# Adsorption–desorption noise of a Langmuir layer

## Statement

A surface carries $M$ equivalent sites, each empty or holding one adsorbed particle. It faces a gas of constant pressure $p$ and temperature $T$. The number $N(t)$ of occupied sites is a Markov jump process: adsorption raises it by $s$ at the rate $W_+(N)$, and desorption lowers it by $s$ at the rate $W_-(N)$.

Angle brackets denote stationary averages. With $\delta N=N-\langle N\rangle$, the autocovariance is $C(t)=\langle\delta N(t)\,\delta N(0)\rangle$ and the variance is $\sigma^2=C(0)$. The spectral density is one-sided and follows from the Wiener–Khinchin relation,

$$S_N(f)=4\int_0^\infty C(t)\cos(\omega t)\,\mathrm dt,\qquad \int_0^\infty S_N(f)\,\mathrm df=\sigma^2,\qquad \omega=2\pi f. \tag{1}$$

**Model I: independent sites.** An empty site fills at the rate $k_ap$ and an occupied site empties at the rate $k_d$, whatever the state of the other sites. Then $s=1$ and

$$W_+=k_ap\,(M-N),\qquad W_-=k_dN. \tag{2}$$

The mean coverage $\theta$ and the correlation time $\tau$ are

$$\theta=\frac{k_ap}{k_ap+k_d},\qquad \frac1\tau=k_ap+k_d. \tag{3}$$

For every $M$, the stationary distribution of $N$ is binomial,

$$b(N)=\binom MN\theta^N(1-\theta)^{M-N},\qquad \sigma^2=M\theta(1-\theta), \tag{4}$$

the autocovariance is exponential, and the spectrum is Lorentzian:

$$C(t)=M\theta(1-\theta)\,e^{-|t|/\tau},\qquad S_N(f)=\frac{4M\theta(1-\theta)\,\tau}{1+(2\pi f\tau)^2}. \tag{5}$$

**Model II: well-mixed dissociative adsorption.** A diatomic molecule adsorbs on two empty sites, and two adsorbed atoms leave together, so $s=2$. Well mixed means that every pair of empty sites fills at the same rate $2a/M$ and every pair of occupied sites empties at the same rate $2d/M$, wherever the two sites lie. Counting pairs gives

$$W_+=\frac aM(M-N)(M-N-1),\qquad W_-=\frac dM\,N(N-1). \tag{6}$$

To leading order in $M$ these event rates are $aM(1-u)^2$ and $dMu^2$, where $u=N/M$ is the instantaneous coverage. Define $\theta$ by the balance $a(1-\theta)^2=d\theta^2$. Then

$$\theta=\frac{\sqrt a}{\sqrt a+\sqrt d},\qquad \frac1\tau=4\,[a(1-\theta)+d\theta]=4\sqrt{ad}. \tag{7}$$

With this $\theta$ and $\tau$, the variance in (4) and both formulas (5) hold to leading order as $M\to\infty$ at fixed positive $a$ and $d$. The meaning of the limit is that $\sigma^2/[M\theta(1-\theta)]\to1$, that $C(t)/\sigma^2\to e^{-|t|/\tau}$, and that the fraction of the variance in any frequency band tends to that of the Lorentzian. If $a$ is proportional to $p$ and $d$ is fixed, the relaxation rate grows as $\sqrt p$, whereas in model I it is linear in $p$.

**Frequency noise of a beam.** Let the sites of model I be spread uniformly along a beam of mass $m_b$, hinged at both ends, and let each adsorbed molecule add a mass $m$ and no stiffness. To first order in $Mm/m_b$, the fractional fluctuation $y$ of the fundamental eigenfrequency has the spectrum

$$S_y(f)=\frac38\left(\frac m{m_b}\right)^2S_N(f). \tag{8}$$

## Drift and noise strength

Both derivations use the same three abbreviations: the drift $A$, the noise strength $B$ and the deviation $x$,

$$A=s\,(W_+-W_-),\qquad B=s^2(W_++W_-),\qquad x=N-M\theta. \tag{9}$$

In model I the drift is linear. From (2) and (3),

$$A=k_apM-(k_ap+k_d)N=-\frac x\tau. \tag{10}$$

In model II the square root of the balance condition is $\sqrt a\,(1-\theta)=\sqrt d\,\theta$, which gives the $\theta$ of (7). It also gives $a(1-\theta)=\sqrt{ad}\,\theta$ and $d\theta=\sqrt{ad}\,(1-\theta)$. The sum of these two is $\sqrt{ad}$, so the two forms of $1/\tau$ in (7) agree, and a third form is $1/\tau=4d\theta/(1-\theta)$.

Insert $N=M\theta+x$ into (6). The term of $A$ proportional to $M$ cancels by the balance condition, and the rest is

$$A=-\frac x\tau+R,\qquad R=\frac{2(a-d)}M\,x^2+R_0,\qquad R_0=2\,[u\,d-(1-u)\,a]. \tag{11}$$

Let $c$ be the larger of $a$ and $d$. Since $0\le u\le1$, we have $|R_0|\le2c$, and the triangle inequality for root mean squares gives

$$\langle R^2\rangle^{1/2}\le\frac{2|a-d|}M\,\langle x^4\rangle^{1/2}+2c. \tag{12}$$

The remainder $R$ therefore stays bounded in mean square as $M$ grows, provided that $\langle x^4\rangle=O(M^2)$. Each derivation proves this estimate by its own means.

## First derivation: the master equation

This route finds the probability distribution first, then the autocovariance, and last the spectrum. The probability $P(N,t)$ obeys

$$\partial_tP(N)=W_+(N-s)P(N-s)+W_-(N+s)P(N+s)-[W_+(N)+W_-(N)]\,P(N), \tag{13}$$

with $P=0$ outside $0\le N\le M$.

### Independent sites

Introduce the generating function $G(z,t)=\sum_Nz^NP(N,t)$. Multiply (13) by $z^N$ and sum over $N$. An adsorption multiplies $z^N$ by $z$, a desorption divides it by $z$, and a factor $N$ becomes the operator $z\,\partial_z$. Adsorption thus contributes $(z-1)\,k_ap\,(MG-z\,\partial_zG)$ and desorption contributes $(1-z)\,k_d\,\partial_zG$. Together,

$$\partial_tG=(z-1)\left[k_apM\,G-(k_ap\,z+k_d)\,\partial_zG\right]. \tag{14}$$

Try a product of $M$ factors of the form $g=1+(z-1)\,q(t)$. After division by $G$, equation (14) is a sum of $M$ like terms, one for each factor, and it is satisfied if every factor obeys

$$\partial_tg=(z-1)\left[k_ap\,g-(k_ap\,z+k_d)\,\partial_zg\right].$$

The bracket equals $k_ap-(k_ap+k_d)\,q$, which is free of $z$. The condition is therefore $\dot q=(\theta-q)/\tau$. Its solutions that start from 1 and from 0 are

$$q_1=\theta+(1-\theta)\,e^{-t/\tau},\qquad q_0=\theta\,(1-e^{-t/\tau}).$$

A layer that starts with $N_0$ particles has $G(z,0)=z^{N_0}$, so

$$G(z,t)=[1+(z-1)q_1]^{N_0}\,[1+(z-1)q_0]^{M-N_0}. \tag{15}$$

Equation (13) is a finite linear system of ordinary differential equations, so this solution is unique.

As $t\to\infty$, both $q_1$ and $q_0$ tend to $\theta$, and $G\to(1-\theta+\theta z)^M$ for every $N_0$. The coefficient of $z^N$ is the binomial distribution $b(N)$. The first two derivatives at $z=1$ give $\langle N\rangle=M\theta$ and $\langle N(N-1)\rangle=M(M-1)\theta^2$. Hence

$$\sigma^2=M(M-1)\theta^2+M\theta-M^2\theta^2=M\theta(1-\theta),$$

which proves (4).

At finite $t$, the first derivative of (15) at $z=1$ is the mean of $N$ conditional on the initial value:

$$N_0q_1+(M-N_0)\,q_0=M\theta+(N_0-M\theta)\,e^{-t/\tau}.$$

Subtract $M\theta$, multiply by $N_0-M\theta$ and average over $N_0$ with the weight $b(N_0)$. The result is $C(t)=\sigma^2e^{-t/\tau}$ for $t\ge0$, and stationarity makes $C$ even in $t$. The transform (1) is

$$S_N=4\sigma^2\,\mathrm{Re}\int_0^\infty e^{-(1/\tau-i\omega)t}\,\mathrm dt=\frac{4\sigma^2\tau}{1+\omega^2\tau^2},$$

which proves (5).

### Dissociative adsorption: the distribution

Steps of two conserve the parity $\epsilon=(-1)^N$. The states of one parity form a finite chain in which each state is linked to its neighbours in both directions, so each parity has one stationary distribution. In that distribution the net probability current is the same on every link, and it vanishes because no current passes the end of the chain. This is detailed balance, $P(N)W_+(N)=P(N+2)W_-(N+2)$. With (6) it reads

$$\frac{P(N+2)}{P(N)}=\frac ad\,\frac{(M-N)(M-N-1)}{(N+1)(N+2)}.$$

Because $a/d=\theta^2/(1-\theta)^2$, the right side equals $b(N+2)/b(N)$. The stationary distribution is thus the binomial one, restricted to one parity and normalised again. The factor $[1+\epsilon(-1)^N]/2$ selects that parity, so the generating function is

$$G(z)=\frac{(1-\theta+\theta z)^M+\epsilon\,(1-\theta-\theta z)^M}{1+\epsilon\,(1-2\theta)^M}. \tag{16}$$

At $z=1$, the $k$th derivative of the second term of the numerator is at most $M^k|1-2\theta|^{M-k}$ in magnitude. Since $0<\theta<1$, it vanishes exponentially as $M$ grows, and so does the second term of the denominator. Up to such exponentially small terms, the moments are those of the binomial distribution:

$$\langle x\rangle=0,\qquad \sigma^2=M\theta(1-\theta),\qquad \langle x^4\rangle=3\sigma^4+\sigma^2\,[1-6\theta(1-\theta)].$$

This proves the statement about the variance. It also shows that $\langle x^4\rangle=O(M^2)$, so that $\langle R^2\rangle=O(1)$ by (12).

### Dissociative adsorption: the relaxation

Multiply (13) by $N$ and sum. The mean of $N$, conditional on $N(0)$, is seen to change at a rate equal to the conditional mean of $A$. Multiply this relation by $\delta N(0)$, average over the stationary distribution of $N(0)$ and use (11). For $t>0$,

$$\frac{\mathrm dC}{\mathrm dt}=\langle A(t)\,\delta N(0)\rangle=-\frac C\tau+\langle R(t)\,\delta N(0)\rangle.$$

By the Cauchy–Schwarz inequality the last term is at most $\sigma\langle R^2\rangle^{1/2}$ in magnitude. Integration with the factor $e^{t/\tau}$, starting from $C(0)=\sigma^2$, gives

$$\left|\frac{C(t)}{\sigma^2}-e^{-t/\tau}\right|\le\frac{\tau\,\langle R^2\rangle^{1/2}}{\sigma}=O(M^{-1/2}), \tag{17}$$

uniformly in $t\ge0$. The function $C(t)/\sigma^2$ is the characteristic function of the normalised spectrum, extended evenly to negative frequencies. By Lévy's continuity theorem, its convergence to $e^{-|t|/\tau}$ implies that the fraction of the variance in any band converges to that of the Lorentzian. The statement for model II is proved.

The approach to the limit can be followed by diagonalising (13). For $d/a$ equal to 4 and even $N$, the smallest nonzero relaxation rate, in units of $4\sqrt{ad}$, is 0.936 at $M$ = 20, 0.968 at $M$ = 40 and 0.984 at $M$ = 80.

## Second derivation: event counting and a Langevin equation

This route follows a single history of the layer. It finds the spectrum first, as filtered shot noise, and obtains the variance from the spectrum.

### The noise of the events

Let $n_+(t)$ and $n_-(t)$ count the adsorption and desorption events, so that $\mathrm dN=s\,(\mathrm dn_+-\mathrm dn_-)$. Given the whole past, an event of either kind occurs in the next interval $\mathrm dt$ with probability $W_\pm\,\mathrm dt$, and two or more events occur with a probability of higher order in $\mathrm dt$. Split each increment into its expected part and a residual:

$$\mathrm dn_\pm=W_\pm\,\mathrm dt+\mathrm d\mu_\pm.$$

Given the past, each residual has zero mean. It is therefore uncorrelated with everything that happened earlier, including earlier residuals.

Within one interval, to first order in $\mathrm dt$, each $\mathrm dn_\pm$ is 0 or 1 and the two are not both 1. Thus $(\mathrm dn_\pm)^2=\mathrm dn_\pm$ and $\mathrm dn_+\,\mathrm dn_-=0$, which gives

$$\langle(\mathrm d\mu_\pm)^2\rangle=\langle W_\pm\rangle\,\mathrm dt,\qquad \langle\mathrm d\mu_+\,\mathrm d\mu_-\rangle=0.$$

Define the noise $\xi$ by $\xi\,\mathrm dt=s\,(\mathrm d\mu_+-\mathrm d\mu_-)$. The history then obeys the Langevin equation

$$\dot x=A+\xi,\qquad \langle\xi\rangle=0,\qquad \langle\xi(t)\,\xi(t')\rangle=\langle B\rangle\,\delta(t-t'). \tag{18}$$

The noise is white. In the convention (1), where half the weight of the delta function lies in the range of integration, its spectral density is $2\langle B\rangle$.

Consider the part of the response that belongs to the linear drift $-x/\tau$,

$$x_L(t)=\int_0^\infty e^{-t'/\tau}\,\xi(t-t')\,\mathrm dt'.$$

This is the output of a linear filter with the transfer function $\tau/(1+i\omega\tau)$. A linear filter multiplies the spectral density of a stationary input by the squared modulus of its transfer function. Hence

$$S_L(f)=\frac{2\langle B\rangle\,\tau^2}{1+\omega^2\tau^2},\qquad \langle x_L^2\rangle=\int_0^\infty S_L\,\mathrm df=\frac{\langle B\rangle\,\tau}2, \tag{19}$$

and the inverse transform of $S_L$ is the autocovariance $\langle x_L^2\rangle\,e^{-|t|/\tau}$.

### Independent sites

By (10) the drift is linear, so the stationary solution of (18) is $x=x_L$. Its mean is zero, which gives $\langle N\rangle=M\theta$. The noise strength is also linear in $N$, so its mean is its value at $N=M\theta$. With $k_ap=\theta/\tau$ and $k_d=(1-\theta)/\tau$,

$$\langle B\rangle=k_apM(1-\theta)+k_dM\theta=\frac{2M\theta(1-\theta)}\tau. \tag{20}$$

Inserting (20) into (19) gives the spectrum and autocovariance (5) and the variance $M\theta(1-\theta)$.

The distribution follows from the histories of the single sites. Each site alternates between empty spells of mean length $1/(k_ap)$ and occupied spells of mean length $1/k_d$. By the renewal–reward theorem, it is occupied for the fraction

$$\frac{1/k_d}{1/k_d+1/(k_ap)}=\theta$$

of the time, and this is its stationary probability of being occupied. The sites are independent, so a given set of $N$ sites is occupied, with the rest empty, with probability $\theta^N(1-\theta)^{M-N}$. There are $\binom MN$ such sets, which proves (4).

### Dissociative adsorption: the size of the fluctuations

A function $\varphi(x)$ changes along a history when an event occurs, and in the stationary state its mean rate of change is zero:

$$\big\langle W_+\,[\varphi(x+2)-\varphi(x)]+W_-\,[\varphi(x-2)-\varphi(x)]\big\rangle=0.$$

The choices $\varphi=x^2$ and $\varphi=x^4$ give

$$\langle2xA+B\rangle=0,\qquad \big\langle(4x^3+16x)\,A+(6x^2+4)\,B\big\rangle=0. \tag{21}$$

Write the drift (11) as $A=-\kappa x+R_0$. With $x/M=u-\theta$, the restoring coefficient is

$$\kappa=\frac1\tau-2(a-d)(u-\theta)=\frac1{2\tau}+2\,[(1-u)\,a+u\,d]\ge\frac1{2\tau}.$$

It is bounded below at every coverage. In addition $|x|\le M$, $|R_0|\le2c$ and, from (6), $B\le4cM$. The two relations (21) then yield in turn

$$\frac{\langle x^2\rangle}\tau\le2\langle\kappa x^2\rangle=\langle2xR_0+B\rangle\le8cM,$$

$$\frac{2\langle x^4\rangle}\tau\le\big\langle\kappa\,(4x^4+16x^2)\big\rangle=\big\langle(4x^3+16x)\,R_0+(6x^2+4)\,B\big\rangle\le cM\,\big(32\langle x^2\rangle+48\big).$$

The first line shows that $\langle x^2\rangle=O(M)$. The second then shows that $\langle x^4\rangle=O(M^2)$, and (12) gives $\langle R^2\rangle=O(1)$.

### Dissociative adsorption: the spectrum

From (6), $B=4M\,[(1-u)^2a+u^2d]+O(1)$. The root mean square of $u-\theta$ is $O(M^{-1/2})$, so $u$ may be replaced by $\theta$ with an error $O(M^{1/2})$ in $\langle B\rangle$. The balance condition and $1/\tau=4d\theta/(1-\theta)$ give

$$\langle B\rangle=8Md\theta^2+O(M^{1/2})=\frac{2M\theta(1-\theta)}\tau+O(M^{1/2}). \tag{22}$$

To leading order this has the form of (20), so by (19) the process $x_L$ has the variance in (4) and the spectrum in (5).

With the drift (11), the stationary solution of (18) is

$$x=x_L+x_R,\qquad x_R(t)=\int_0^\infty e^{-t'/\tau}\,R(t-t')\,\mathrm dt'.$$

The triangle inequality gives $\langle x_R^2\rangle^{1/2}\le\tau\langle R^2\rangle^{1/2}=O(1)$, while the root mean square of $x_L$ grows as $M^{1/2}$. By the Cauchy–Schwarz inequality, adding $x_R$ changes the variance, the autocovariance and the power in any band by at most $O(M^{1/2})$. Relative to a variance of order $M$ these changes vanish, and the statement for model II is proved a second time.

### Why the variance is the same in both models

Let $J$ be the mean number of particles that leave the surface per unit time. It is $k_dM\theta$ in model I and, to leading order, $2dM\theta^2$ in model II. Equations (3), (7), (20) and (22) then take a common form,

$$\langle B\rangle=2sJ,\qquad \frac1\tau=\frac{sJ}{M\theta(1-\theta)}.$$

At equal $M$, $\theta$ and $J$, exchanging particles in pairs doubles both the noise strength and the relaxation rate. The variance $\langle B\rangle\tau/2$ is unchanged. The plateau $S_N(0)=4\sigma^2\tau$ is halved, and the corner frequency $1/(2\pi\tau)$ is doubled.

## What each route assumes

**Premises of both routes.** The number of sites is fixed, the sites are equivalent, and each holds at most one particle. The gas is a reservoir, so the rate constants depend neither on time nor on earlier events. They do not depend on the coverage either. The layer is in its stationary state. For model I no condition is placed on $M$. For model II all pairs of sites are equivalent, which makes the rates functions of $N$ alone, and $M$ tends to infinity at fixed $a$ and $d$, hence at a fixed coverage between 0 and 1.

**The master-equation route** uses the Markov property in the form of the closed equation (13) for the distribution of $N$. In model I it relies on rates linear in $N$, which make (14) a first-order equation with a product solution. In model II it relies on the chain structure of the states, which enforces detailed balance, and on the pair counting in (6), which produces the binomial ratios. In return it gives the transition probabilities (15) of model I at all times and the stationary distribution (16) of model II at finite $M$. It shows that the variance of model II differs from $M\theta(1-\theta)$ by an exponentially small amount.

**The event-counting route** uses the Markov property in the form of event probabilities $W_\pm\,\mathrm dt$ conditional on the past, with events occurring one at a time. It needs the second moments of the noise and makes no assumption that the noise is Gaussian. It obtains the spectrum without the stationary distribution and without detailed balance. The binomial law is a separate step, which uses the independence of the sites. In model II the route relies on a restoring coefficient bounded below and a noise strength at most proportional to $M$. It fixes the variance to within a relative error $O(M^{-1/2})$.

## Frequency noise of a silicon beam in residual nitrogen

### From occupation to frequency

Take an Euler–Bernoulli beam of length $L$, width $w$, thickness $h$, density $\rho$ and Young's modulus $E$, hinged at both ends and bending in the direction of its thickness. Its mass is $m_b=\rho whL$. The fundamental mode has the shape $\sin\pi\zeta$, where $\zeta$ is the position divided by $L$. Site $j$ lies at $\zeta_j$ and has the occupation $\eta_j$, equal to 0 or 1.

The Rayleigh quotient gives the squared angular eigenfrequency as $K/m_{\rm eff}$. The quotient is stationary with respect to the mode shape, so the shape of the bare beam serves to first order in the added mass:

$$K=\frac{\pi^4Ewh^3}{24L^3},\qquad m_{\rm eff}=\frac{m_b}2+m\sum_j\eta_j\sin^2\pi\zeta_j.$$

The bare beam has the frequency

$$f_0=\frac{\pi h}{2L^2}\sqrt{\frac E{12\rho}}.$$

Define $y$ as the deviation of the instantaneous eigenfrequency from its mean, divided by $f_0$. Expanding $m_{\rm eff}^{-1/2}$ to first order gives

$$y=-\frac m{m_b}\sum_j(\eta_j-\theta)\,\sin^2\pi\zeta_j.$$

In model I the occupations are independent, so their spectra add. Each has the spectrum (5) with $M=1$, which is $S_N/M$. For uniformly spread sites the sum of the squared weights is

$$\sum_j\sin^4\pi\zeta_j=M\int_0^1\sin^4\pi\zeta\,\mathrm d\zeta=\frac{3M}8.$$

This proves (8). Integration over frequency gives the root mean square $y_{\rm rms}=\sqrt{3/8}\,(m/m_b)\,\sigma$.

### Dependence on pressure

At fixed temperature $k_d$ is fixed and $\tau=(1-\theta)/k_d$. The plateau of the spectrum is then

$$S_y(0)=\frac32\left(\frac m{m_b}\right)^2\frac M{k_d}\,\theta(1-\theta)^2. \tag{23}$$

For $k_ap\ll k_d$ it is proportional to $p$, and the corner frequency tends to $k_d/(2\pi)$. The derivative of $\theta(1-\theta)^2$ is $(1-\theta)(1-3\theta)$, so the plateau is largest at $\theta=1/3$, that is, at the pressure $p^*=k_d/(2k_a)$. The variance is largest at $\theta=1/2$, which is reached at $2p^*$.

### Numbers for a model beam

The beam has the length 4000 nm, the width 200 nm and the thickness 100 nm, and its axis lies along [100]. Under uniaxial stress along this axis of a cubic crystal, each transverse strain is $-C_{12}/(C_{11}+C_{12})$ times the axial strain, so

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

The compiled elastic constants of Si (Oses 2018) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa. They give $E$ = 130 GPa, which the model takes to hold at the working temperature of 80 K. With an assumed density of 2300 kg/m³, the beam has $m_b$ = 1.84 × 10⁻¹⁶ kg and $f_0$ = 21.3 MHz.

Nitrogen is taken to adsorb as whole molecules of mass 28 amu, according to model I. The four long faces carry sites at an assumed density $n_s$ of 5 per nm², so that $M=2(w+h)Ln_s$ = 1.20 × 10⁷. Kinetic theory gives the flux of molecules onto a wall as $p/\sqrt{2\pi mk_BT}$. A molecule that strikes the area $1/n_s$ of an empty site sticks with probability $\alpha$, and desorption is assumed to follow an Arrhenius law:

$$k_a=\frac{\alpha}{n_s\sqrt{2\pi mk_BT}},\qquad k_d=\nu\,e^{-E_d/k_BT}.$$

The assumed values are $\alpha$ = 1, $\nu$ = 1 × 10¹³ s⁻¹ and $E_d$ = 0.15 eV. They give $k_a$ = 1.11 × 10⁴ Pa⁻¹ s⁻¹, $k_d$ = 3550 s⁻¹ and $p^*$ = 0.159 Pa. These values, and the table computed from (3), (4), (5) and (8), belong to the model with its assumed parameters.

| $p$ (Pa) | $\theta$ | $\tau$ (ms) | $\sigma$ | $y_{\rm rms}$ | $S_y(0)$ (Hz⁻¹) |
|---|---|---|---|---|---|
| 0.0001 | 3.13 × 10⁻⁴ | 0.281 | 61.3 | 9.49 × 10⁻⁹ | 1.01 × 10⁻¹⁹ |
| 0.01 | 0.0304 | 0.273 | 595 | 9.20 × 10⁻⁸ | 9.25 × 10⁻¹⁸ |
| 0.159 | 0.333 | 0.188 | 1630 | 2.53 × 10⁻⁷ | 4.79 × 10⁻¹⁷ |
| 1 | 0.758 | 0.0681 | 1480 | 2.30 × 10⁻⁷ | 1.43 × 10⁻¹⁷ |

The expansion parameter $Mm/m_b$ is 0.00303. The shortest correlation time in the table spans 1450 periods of the vibration. At the lowest pressure the corner frequency is 565 Hz, and the eigenfrequency fluctuates by 0.202 Hz in root mean square. The third row is the maximum of (23). In the fourth row the surface holds more molecules, but both the variance and the correlation time are smaller, and the plateau of the frequency noise is lower.

The plot below shows the spectrum $S_y(f)$ of the model beam, from (5) and (8), at 80 K and the four pressures of the table. At low pressure the Lorentzian rises in proportion to $p$ while its corner stays near $k_d/(2\pi)$; the plateau is highest at $p^*$ = 0.159 Pa. At 1 Pa the plateau has dropped and the corner has moved up to 2340 Hz, so that this curve crosses the one for $p^*$ and has the highest $1/f^2$ tail.

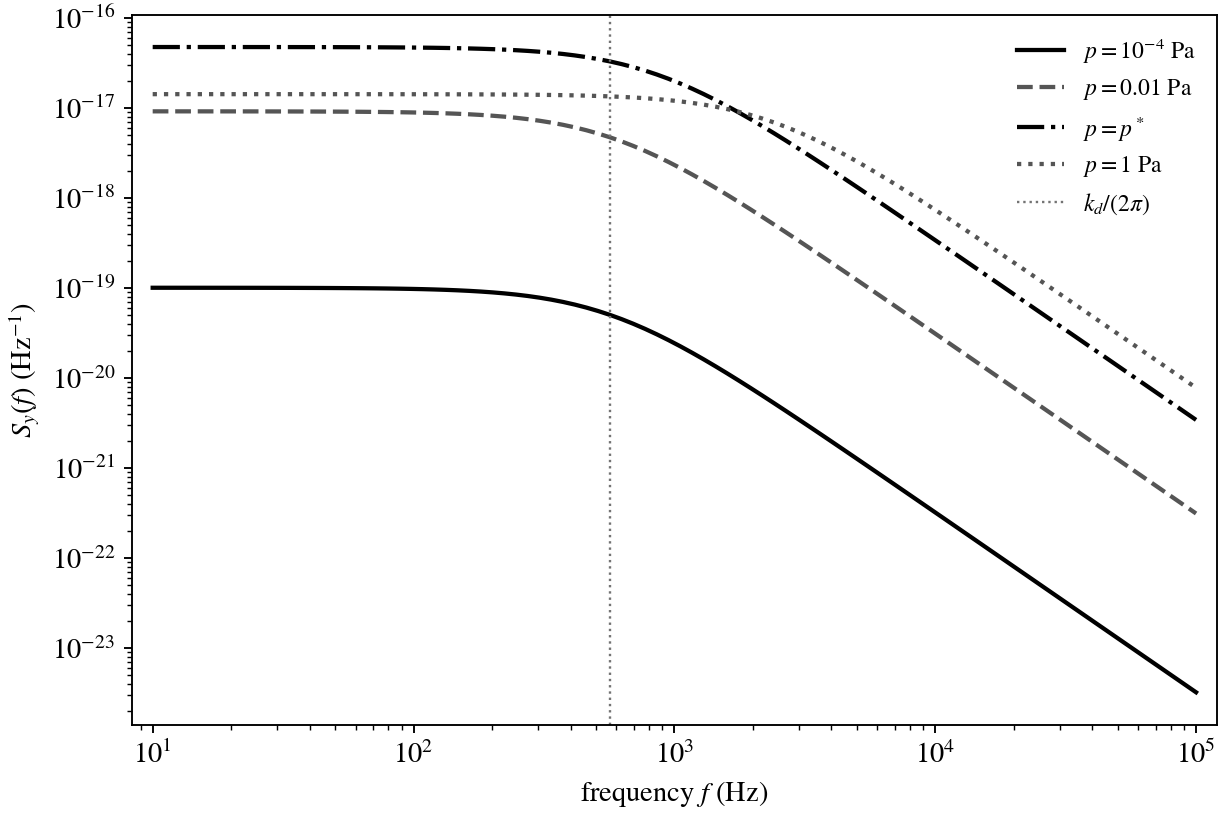

